\textbf{Question.} I am coding the stress of a separable, norm-conserving pseudopotential to get $C_{44}$ of GaAs. I differentiate the volume factor and the radial form factor. The pressure matches finite differences of the energy, but the shear stress does not. What is missing, and how large is the error?

\textbf{Answer.} Let strain map $r_b\to r_b+\sum_a\epsilon_{ab}r_a$ at fixed fractional positions, and write $\partial_{ab}=\partial/\partial\epsilon_{ab}$ at $\epsilon=0$. For $\mathbf q=\mathbf k+\mathbf G=q\mathbf n$ and cell volume $\Omega$,
\begin{equation}
\partial_{ab}q_c=-\delta_{ac}q_b,\qquad \partial_{ab}q=-q\,n_an_b,\qquad \partial_{ab}\Omega=\Omega\delta_{ab}.
\end{equation}
An atom at $\boldsymbol\tau$ has projectors $\beta_{lm}=\Omega^{-1/2}f_l(q)Y_{lm}(\mathbf n)e^{-i\mathbf q\cdot\boldsymbol\tau}$, with real $f_l$ and a strain-invariant phase. For channel strength $D$, the addition theorem gives
\begin{equation}
V_{\mathbf q\mathbf q'}=Wf_l(q)f_l(q')P_l(\cos\gamma),\qquad W=\frac{(2l+1)D}{4\pi\Omega}e^{-i(\mathbf q-\mathbf q')\cdot\boldsymbol\tau},
\end{equation}
where $\cos\gamma=\mathbf n\cdot\mathbf n'$. The non-local energy $E$ sums $\langle V\rangle$ over occupied states, atoms and channels. Its stress is $\sigma_{ab}=\partial_{ab}E/\Omega$ at fixed plane-wave coefficients. A dot denotes differentiation with respect to the argument.

\textbf{The wrong attempt.} Differentiating just the volume and radial factors,
\begin{equation}\label{bad}
\partial_{ab}\beta_{lm}\overset{\text{wrong}}{=}-\Omega^{-1/2}\left[\tfrac12\delta_{ab}f_l+q\dot f_l\,n_an_b\right]Y_{lm}e^{-i\mathbf q\cdot\boldsymbol\tau},
\end{equation}
gives the wrong answer $\partial_{ab}V=R_{ab}$, where
\begin{equation}
R_{ab}=-WP_l\left[\delta_{ab}f_l(q)f_l(q')+q\dot f_l(q)f_l(q')n_an_b+q'f_l(q)\dot f_l(q')n'_an'_b\right].
\end{equation}

\textbf{The symptom.} Apply the volume-preserving shear $1+\epsilon=\exp[\eta(\hat{\mathbf x}\hat{\mathbf y}+\hat{\mathbf y}\hat{\mathbf x})/2]$, for which $dE/d\eta=\Omega\sigma_{xy}$. Take $l=1$, $\mathbf n=\hat{\mathbf x}$, $\mathbf n'=\hat{\mathbf y}$. Since $P_1(0)=0$, $R_{xy}$ vanishes. Yet the sheared vectors have $\cos\gamma=-\tanh\eta$, so finite differences of $V$ converge to $-Wf_1(q)f_1(q')$.

\textbf{The faulty line.} Equation \eqref{bad} holds $Y_{lm}(\mathbf n)$ constant, although shear turns $\mathbf n$.

\textbf{The mended derivation.} On $\Omega^{-1/2}f_lY_{lm}$, strain acts as $-\tfrac12\delta_{ab}-q_b\,\partial/\partial q_a$. This includes $\partial_{ab}n_c=n_an_bn_c-\delta_{ac}n_b$, so
\begin{equation}\label{angle}
\partial_{ab}\cos\gamma=\cos\gamma\,(n_an_b+n'_an'_b)-(n_an'_b+n_bn'_a),
\end{equation}
\begin{equation}
\partial_{ab}V=R_{ab}+Wf_l(q)f_l(q')\dot P_l(\cos\gamma)\,\partial_{ab}\cos\gamma .
\end{equation}
For the pair above, $\partial_{xy}\cos\gamma=-1$ restores the missing slope. The trace of \eqref{angle} is $2\cos\gamma-2\cos\gamma=0$. The pressure therefore needs just $-\tfrac32f_l-q\dot f_l$, which is why your check passed.

\textbf{Size of the error.} In place of GaAs, take a zinc-blende model with lattice constant $a_0$, $\Omega=a_0^3/4$, and one channel $f_1\propto q\,e^{-q^2r_c^2/2}$ on the anion at the origin. Occupy three $\Gamma$ states $i=x,y,z$ equally, with frozen coefficients $c_{i\mathbf G}=\operatorname{sgn}(G_i)/\sqrt8$ on the eight vectors $(2\pi/a_0)(\pm1,\pm1,\pm1)$ of length $q_0$.

Shear splits these vectors into two groups, labelled by the sign of $G_xG_y$:
\begin{equation}
q_\pm=q_0\sqrt{\frac{1+2e^{\mp\eta}}{3}},\qquad \nu_\pm=|n_z|=\frac{q_0}{\sqrt3\,q_\pm}.
\end{equation}
With $f_\pm=f_1(q_\pm)/f_1(q_0)$ and unstrained energy $E_0$, the sum $E\propto\sum_{ij}\left(\sum_{\mathbf G}c_{i\mathbf G}f_1n_j\right)^2$ becomes
\begin{equation}
\frac{E}{E_0}=\frac{f_+^2+f_-^2}{2}-\frac{(f_+\nu_+-f_-\nu_-)^2}{4}.
\end{equation}
Put $u=q_0^2r_c^2$. To first order, $f_\pm=1\mp(1-u)\eta/3$ and $\sqrt3\,\nu_\pm=1\pm\eta/3$; to second order, $f_+^2+f_-^2=2+(4u^2-14u+6)\eta^2/9$. The non-local contribution to $C_{44}$, defined as $d\sigma_{xy}/d\eta$ at $\eta=0$, is thus
\begin{equation}
C=\frac{E_0}{27\Omega}\,(10u^2-42u+18).
\end{equation}
The wrong stress omits the derivatives of $\nu_\pm$, losing $-2uE_0\eta/(27\Omega)$ at first order, so
\begin{equation}
C_{\text{wrong}}=C+\frac{2uE_0}{27\Omega}.
\end{equation}

Assume $a_0=5.6$~\AA, $r_c=0.5$~\AA\ and $E_0=2$~eV, giving $u=0.944$. Then $C=-3.44$~GPa, whereas $C_{\text{wrong}}=-2.93$~GPa. These values belong to the model, with frozen coefficients and clamped ions, and not to GaAs itself. The slip raises the model's $C_{44}$ by 0.51~GPa, or 15\% of the magnitude of the non-local contribution.

A gap that widens as $r_c^2$ separates $C_{\text{wrong}}$ from $C$ when both are plotted against $r_c$ at fixed $a_0=5.6$~\AA\ and $E_0=2$~eV. The wrong curve always lies above the right one, while $C$ itself changes sign at $r_c=0.36$~\AA\ and $0.99$~\AA. Close to these radii the error exceeds the non-local contribution itself.

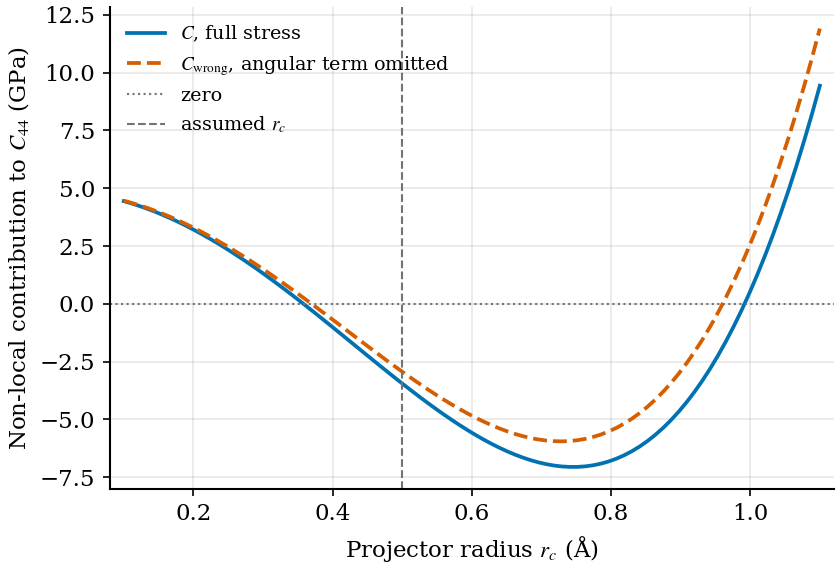

